\paragraph{The statement.} Two parallel sheets with gap $h$, length $L$ and infinite width join a gas reservoir to a vacuum. Molecules enter with a cosine distribution, do not collide with each other, and leave the walls unchanged and diffusely (cosine law). The probability $W$ of passing to the far end obeys
\begin{equation}
W\sim\frac{h}{L}\ln\frac{L}{h}\qquad (L/h\to\infty).
\end{equation}
Below, lengths are in units of $h$, and $l=L/h$.

\paragraph{Where the logarithm starts.} Integrating the cosine law over the width gives the density of flights with displacement $s$ along the slit:
\begin{equation}
K(s)=\int_{-\infty}^{\infty}\frac{dz}{\pi(1+s^2+z^2)^2}=\frac{1}{2(1+s^2)^{3/2}} .
\end{equation}
Since $s^2K\to 1/(2|s|)$, the mean square flight length diverges logarithmically.

\paragraph{Why $W$ is a minimum.} Let $u(x)$ be the probability that a molecule leaving a wall at $x$ exits at the far end. Set $u=0$ for $x<0$ and $u=1$ for $x>l$. Inside, $u(x)=\int K(x-y)u(y)\,dy$. Define
\begin{equation}
E[v]=\iint K(x-y)\,[v(x)-v(y)]^2\,dx\,dy .
\end{equation}
The equation for $u$ removes the interior terms, so $E[u]=2\int_l^\infty dx\int_{-\infty}^{l}K(x-y)[1-u(y)]\,dy$. By mirror symmetry this is the transmitted flux per unit entering flux, hence $E[u]=W$. If $g=0$ outside the slit, the cross term vanishes too: $E[u+g]=W+E[g]\ge W$.

\paragraph{The smallest model: one function.} Take the ramp $v=x/l$ inside the slit. With $G(s)=\int[v(x+s)-v(x)]^2dx$, one finds $G=s^2/l-s^3/(3l^2)$ for $0<s<l$ and $G=s-l/3$ for $s>l$. Then $E[v]=2\int_0^\infty KG\,ds$ gives
\begin{equation}
W_+=\frac{\operatorname{arsinh}l}{l}+\frac{\sqrt{1+l^2}-l}{3}-\frac{2(\sqrt{1+l^2}-1)}{3l^2}\ \ge W .
\end{equation}

\paragraph{Why the ramp has the right leading term.} For the true $u$, the difference $u(x+s)-u(x)$ integrates to $s$ and vanishes outside an interval of length $l+s$. By the Cauchy--Schwarz inequality its square integrates to at least $s^2/(l+s)$. Therefore
\begin{equation}
W\ge W_-=\int_0^\infty\frac{s^2\,ds}{(l+s)(1+s^2)^{3/2}}
=\frac{1-l}{1+l^2}+\frac{l^2\,[\operatorname{arsinh}l+\operatorname{arsinh}(1/l)]}{(1+l^2)^{3/2}} .
\end{equation}
For large $l$, $lW_+=\ln 2l-\tfrac12+o(1)$ and $lW_-=\ln 2l-1+o(1)$. Division by $\ln l$ sends both to 1, which proves the statement.

Dividing $lW_+$ and $lW_-$ by $\ln l$ gives the two curves plotted against $l$, and the true ratio $lW/\ln l$ lies between them. The upper curve falls towards 1 and the lower one, after a shallow minimum, rises towards it, both so slowly that a gap is still visible at the largest $l$ shown.

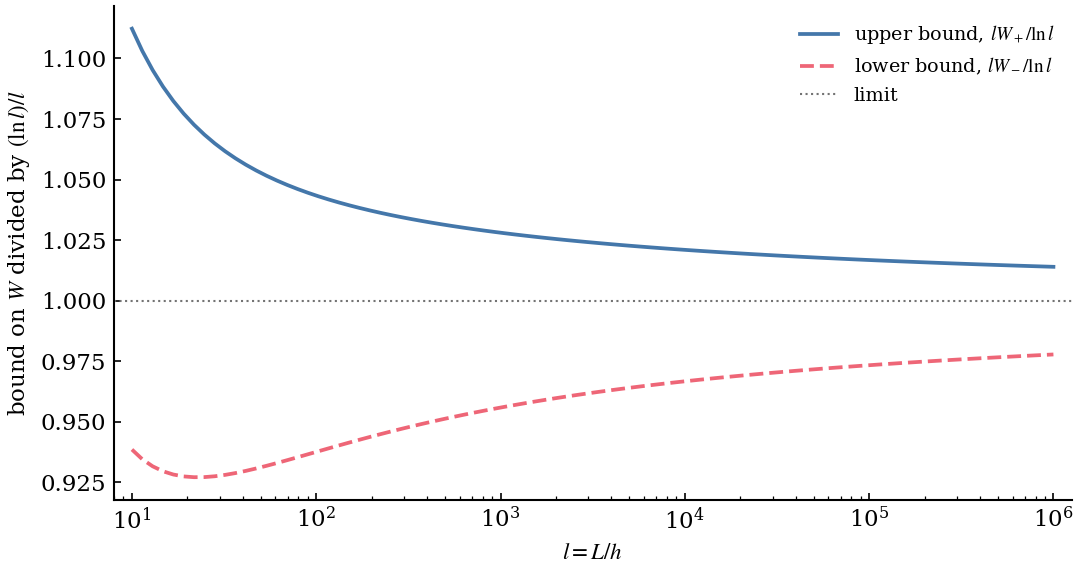

\paragraph{Numbers.} For Cl$_2$ between silicon sheets with $h=10$ nm:

\begin{center}
\begin{tabular}{cccc}
$L$ (nm) & $W_-$ & $W_+$ & $(\ln l)/l$\\
\hline
100 & 0.216 & 0.256 & 0.230\\
1000 & 0.0432 & 0.0480 & 0.0461
\end{tabular}
\end{center}

At the shorter length, replacing the ramp by 40 equal steps with heights that minimise $E$ lowers the upper bound to 0.241.

\paragraph{What breaks down.} Let $n$ be the reservoir density and $\bar v=\sqrt{8k_{\mathrm B}T/(\pi m)}$. Equating the flux $Wn\bar v/4$ to $Dn/L$ defines
\begin{equation}
D=\frac{\bar v L W}{4}\sim\frac{\bar v h}{4}\ln\frac{L}{h} .
\end{equation}
At 300 K, with $m=70.9$ amu, $D$ lies between 1.62 and 1.92 mm$^2$/s for the shorter slit, and between 3.23 and 3.60 mm$^2$/s for the longer. The intervals do not overlap. Since $lW_-$ grows without bound, $D$ has no finite limit as $L\to\infty$ at fixed $h$: no length-independent Knudsen diffusivity exists.